\section*{Logarithmic fault groups: a clustering parameter proportional to die area}

\subsection*{Statement}

Stacking faults in a SiC epitaxial layer are modelled as compact groups. The groups arrive as a homogeneous Poisson process of density $c$ (groups per unit area). Each group holds $K$ faults, where $K$ follows the logarithmic series distribution with parameter $0<p<1$,
\begin{equation}
P(K=k)=\frac{p^{k}}{k\,L},\qquad L=-\ln(1-p),\qquad k=1,2,3,\dots
\label{eq:log}
\end{equation}
Then the number $N$ of faults on a die of area $A$ is negative binomial,
\begin{equation}
P(N=n)=\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}\,(1-p)^{\alpha}\,p^{n},
\qquad \alpha=\frac{cA}{-\ln(1-p)},
\label{eq:nb}
\end{equation}
and the yield, meaning the probability that a die carries no fault, is
\begin{equation}
Y=P(N=0)=e^{-cA}.
\label{eq:yield}
\end{equation}
The clustering parameter $\alpha$ is proportional to the die area. The exponent of the yield contains the density of groups, not the density of faults. The latter is
\begin{equation}
D=c\,\mu,\qquad \mu=\frac{p}{(1-p)L},
\label{eq:D}
\end{equation}
where $\mu$ is the mean number of faults in a group. In terms of $D$ the same yield reads
\begin{equation}
Y=\left(1+\frac{DA}{\alpha}\right)^{-\alpha}.
\label{eq:std}
\end{equation}

\subsection*{Premises and conventions}

\begin{itemize}
\item Compact means that the extent of a group is set to zero: all its faults lie on the one die that contains the group.
\item Group sizes are independent of each other and of the group positions.
\item Every fault is fatal, so a die works if and only if $N=0$. The last section relaxes this premise.
\item The logarithm is natural, and all densities refer to the area of the layer.
\end{itemize}

The worked case has dies of 0.25 cm$^2$. Its group density, 0.8 cm$^{-2}$, and its series parameter, $p=$ 0.9, are assumed values. The numerical results below therefore belong to this model layer. It has $cA=$ 0.200 groups per die on average, $\mu=$ 3.91 faults per group and $\alpha=$ 0.0869.

\subsection*{A wrong attempt}

\textbf{This attempt is wrong, and so is its answer.} It begins with the mean number of faults in a group,
\begin{equation}
\mu=\sum_{k=1}^{\infty}k\,\frac{p^{k}}{kL}
=\frac{1}{L}\sum_{k=1}^{\infty}p^{k}=\frac{p}{(1-p)L}.
\label{eq:mu}
\end{equation}
With $c$ groups per unit area, the fault density is $D=c\mu$, which is 3.13 cm$^{-2}$ for the model layer. A die therefore carries $DA=$ 0.782 faults on average. The attempt continues: ``The arrivals are Poisson, so the probability of finding no fault is the exponential of minus the mean number of faults,
\begin{equation}
Y_{\mathrm{w}}=e^{-DA}\qquad\mbox{(wrong).''}
\label{eq:wrong}
\end{equation}
The attempt thus reports a yield of 0.458.

\subsection*{The symptom}

Take 400 dies. The expected number of groups on them is 80. The wrong yield predicts 217 dead dies, which is more dead dies than groups.

That is impossible. A compact group lies on one die and can kill no more than that die, while each dead die contains at least one group. On any set of dies the number of dead dies is therefore at most the number of groups. Taking expectations and dividing by the number of dies gives
\begin{equation}
1-Y\le cA.
\label{eq:bound}
\end{equation}
The wrong answer has $1-Y_{\mathrm{w}}=$ 0.542 against $cA=$ 0.200, and it breaks the bound.

The range of areas in which this test catches the slip follows from the function
\begin{equation}
f(x)=1-e^{-\mu x}-x,\qquad x=cA.
\label{eq:f}
\end{equation}
The bound is broken where $f(x)>0$. Since $K\ge1$ and $P(K=2)>0$, the mean satisfies $\mu>1$. Hence $f(0)=0$ and $f'(0)=\mu-1>0$. Moreover $f''(x)=-\mu^{2}e^{-\mu x}<0$ and $f(1)=-e^{-\mu}<0$. A concave function with these values has one positive zero $x_{*}$, it lies below 1, and $f$ is positive between 0 and $x_{*}$. Solving $1-x=e^{-\mu x}$ gives
\begin{equation}
x_{*}=1+\frac{W_{0}(-\mu e^{-\mu})}{\mu},
\label{eq:lambert}
\end{equation}
where $W_{0}$ is the principal branch of the Lambert function, defined by $W_0(z)e^{W_0(z)}=z$ and $W_0(z)\ge-1$. For the model layer the wrong yield breaks the bound on every die smaller than $x_{*}/c=$ 1.22 cm$^2$.

A second symptom does not depend on the die area. Hold $cA$ fixed and let $p\to1$. Then $(1-p)L\to0$, so $\mu\to\infty$ and $Y_{\mathrm{w}}\to0$. Yet the number of groups on a die is still Poisson with mean $cA$, so a fraction $e^{-cA}$ of the dies contains no group and must work.

\subsection*{The faulty line}

The mean in (\ref{eq:mu}) is right, and so is $D=c\mu$. The fault is in (\ref{eq:wrong}). The rule ``probability of zero equals the exponential of minus the mean'' was applied to the count of faults, but the Poisson variable is the count of groups. Faults of one group arrive together, so a die that receives one fault of a group receives all of them. The extra faults raise the mean without reaching further dies.

The variance shows the same thing. A Poisson count has variance equal to its mean, whereas the derivation below gives a variance-to-mean ratio of $1/(1-p)$ for the faults, which exceeds 1 for every $0<p<1$.

\subsection*{The mended derivation}

\textbf{Yield.} Let $M$ be the number of groups on the die. It is Poisson with mean $cA$. Since every group holds at least one fault, $N=0$ holds if and only if $M=0$. Therefore
\begin{equation}
Y=P(N=0)=P(M=0)=e^{-cA}.
\label{eq:mended}
\end{equation}
This step uses $K\ge1$ and no other property of the group sizes. For the model layer the yield is 0.819.

\textbf{Full distribution.} The generating function of the size of one group follows from the series $-\ln(1-z)=\sum_{k\ge1}z^{k}/k$ with $z=ps$ and $0\le s\le1$:
\begin{equation}
g(s)=\sum_{k=1}^{\infty}\frac{(ps)^{k}}{kL}=\frac{\ln(1-ps)}{\ln(1-p)}.
\label{eq:g}
\end{equation}
Given $M=m$, the total $N$ is a sum of $m$ independent sizes, and its generating function is $g(s)^{m}$. Averaging over the Poisson variable $M$ gives
\begin{equation}
G(s)=\sum_{m=0}^{\infty}e^{-cA}\frac{(cA)^{m}}{m!}\,g(s)^{m}
=\exp\{cA\,[g(s)-1]\}.
\label{eq:G}
\end{equation}
Now insert (\ref{eq:g}) and use $cA=\alpha L$. The first part of the exponent is $cA\,g(s)=-\alpha\ln(1-ps)$, and the second is $-cA=\alpha\ln(1-p)$. Hence
\begin{equation}
G(s)=\left(\frac{1-p}{1-ps}\right)^{\alpha}.
\label{eq:Gnb}
\end{equation}
The binomial series
\begin{equation}
(1-ps)^{-\alpha}=\sum_{n=0}^{\infty}\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}\,p^{n}s^{n}
\label{eq:binom}
\end{equation}
then yields (\ref{eq:nb}) as the coefficient of $s^{n}$. Its term $n=0$ is $(1-p)^{\alpha}=e^{-\alpha L}=e^{-cA}$, in agreement with (\ref{eq:mended}).

\textbf{Moments.} Differentiating (\ref{eq:Gnb}) at $s=1$ gives
\begin{equation}
G'(1)=\frac{\alpha p}{1-p},\qquad
G''(1)=\frac{\alpha(\alpha+1)p^{2}}{(1-p)^{2}}.
\label{eq:derivs}
\end{equation}
The mean is $G'(1)$, and the variance is $G''(1)+G'(1)-G'(1)^{2}$. Thus
\begin{equation}
\langle N\rangle=\frac{\alpha p}{1-p}=DA,\qquad
\mathrm{Var}\,N=\frac{\alpha p}{(1-p)^{2}}=\frac{DA}{1-p}.
\label{eq:moments}
\end{equation}
The first relation gives $1+DA/\alpha=1/(1-p)$. Raising it to the power $-\alpha$ proves (\ref{eq:std}). The fault density may thus appear in the yield formula, provided that $\alpha$ accompanies it.

\subsection*{Size of the error}

The ratio of the wrong yield to the right one is
\begin{equation}
\frac{Y_{\mathrm{w}}}{Y}=e^{-c(\mu-1)A}.
\label{eq:ratio}
\end{equation}
Because $\mu>1$, the slip lowers the yield at every positive area. On the 0.25 cm$^2$ die the ratio is 0.559: the yield is 0.819, and the attempt reported 0.458. The absolute error is 0.361. Out of 400 dies, 327 are expected to work, while the wrong formula predicts 183.

The table compares the die with dies of two and four times its area on the same model layer.

\begin{center}
\begin{tabular}{ccccc}
\hline
$A$ (cm$^2$) & $\alpha$ & $DA$ & $Y=e^{-cA}$ & $e^{-DA}$ (wrong)\\
\hline
0.25 & 0.0869 & 0.782 & 0.819 & 0.458\\
0.50 & 0.174 & 1.56 & 0.670 & 0.209\\
1.00 & 0.347 & 3.13 & 0.449 & 0.0439\\
\hline
\end{tabular}
\end{center}

The absolute error $e^{-cA}-e^{-c\mu A}$ vanishes at $A=0$ and as $A\to\infty$. Its derivative is zero where $e^{c(\mu-1)A}=\mu$, so it is largest at
\begin{equation}
A_{\mathrm{max}}=\frac{\ln\mu}{c(\mu-1)}.
\label{eq:amax}
\end{equation}
For the model layer this area is 0.586 cm$^2$, where the error reaches 0.466.

The die area $A$ is varied in the figure, which shows the right and the wrong yield together with the lower bound $1-cA$ from (\ref{eq:bound}), at fixed $c=$ 0.8 cm$^{-2}$ and $p=$ 0.9. The right yield stays on or above the bound, whereas the wrong one drops below it as soon as the die has any area and returns to it only at 1.22 cm$^2$. The gap between the two yields is widest at the marked area $A_{\mathrm{max}}$.

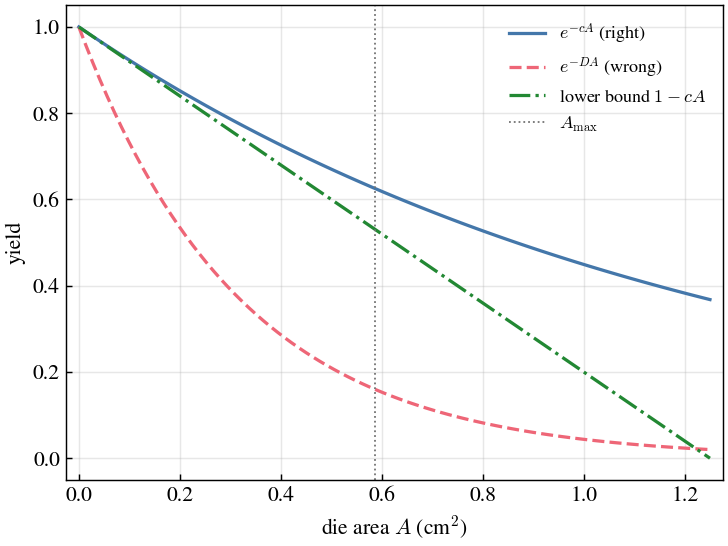

The slip also spoils the reverse calculation. From a yield obeying (\ref{eq:yield}), the quantity $-\ln Y/A$ is the group density $c$. Calling it the fault density gives a value too small by the factor $\mu$.

\subsection*{Why the clustering parameter follows the area}

Join two dies of areas $A_{1}$ and $A_{2}$ that do not overlap. The Poisson process is independent on the two areas, so the fault counts are independent and their generating functions multiply. Both have the form (\ref{eq:Gnb}) with the same $p$, and the product has
\begin{equation}
\alpha=\alpha_{1}+\alpha_{2}.
\label{eq:add}
\end{equation}
The quantity that belongs to the layer is $\alpha/A=c/L$, together with $p$. Keeping $\alpha$ fixed while the area changes contradicts the premises. If the value of the 0.25 cm$^2$ die is kept for a die four times as large, (\ref{eq:std}) gives a yield of 0.731 instead of 0.449, which is too high.

As $A\to0$ at fixed $c$ and $p$, also $\alpha\to0$. Then $\Gamma(n+\alpha)/\Gamma(\alpha)$ approaches $\alpha\,(n-1)!$ for $n\ge1$, and $1-Y$ approaches $\alpha L$, each in the sense that the ratio tends to 1. Hence
\begin{equation}
\lim_{A\to0}\frac{P(N=n)}{1-Y}=\frac{p^{n}}{nL},\qquad n\ge1.
\label{eq:small}
\end{equation}
The fault count on a dead small die is thus distributed as the size of a single group.

\subsection*{Yield from the mean and variance of die counts}

Write $m$ for the mean and $v$ for the variance of $N$, with $v>m$. Equation (\ref{eq:moments}) gives
\begin{equation}
1-p=\frac{m}{v},\qquad \alpha=\frac{m^{2}}{v-m},\qquad
c=\frac{\alpha}{A}\ln\frac{v}{m}.
\label{eq:invert}
\end{equation}
The yield follows without a separate count of groups:
\begin{equation}
Y=\left(\frac{m}{v}\right)^{m^{2}/(v-m)}.
\label{eq:ymv}
\end{equation}
For the model layer $m=$ 0.782 and $v=$ 7.82, and (\ref{eq:ymv}) returns the yield 0.819. The mean alone does not fix the yield, because different pairs $c,p$ with the same product $c\mu$ have different values of $c$.

\subsection*{Faults that are not all fatal}

Let each fault be fatal with probability $\theta$, independently of the others. A die with $N$ faults then works with probability $(1-\theta)^{N}$, and averaging gives $Y_{\theta}=G(1-\theta)$:
\begin{equation}
Y_{\theta}=\left(1+\frac{\theta p}{1-p}\right)^{-\alpha}.
\label{eq:theta}
\end{equation}
At $\theta=1$ this is $e^{-cA}$. At the other end,
\begin{equation}
-\left.\frac{d\ln Y_{\theta}}{d\theta}\right|_{\theta=0}=\frac{\alpha p}{1-p}=DA.
\label{eq:slope}
\end{equation}
The fault density therefore governs the first-order loss when each fault is rarely fatal, and the group density governs the loss when each fault is fatal. Since $-\ln Y_{\theta}$ is strictly concave in $\theta$, the expression $e^{-\theta DA}$ lies below $Y_{\theta}$ for every $0<\theta\le1$. With an assumed $\theta=$ 0.1, the model die has $Y_{\theta}=$ 0.946, while $e^{-\theta DA}$ gives 0.925. With $\theta=1$ the two expressions become the right and the wrong yield of the worked case.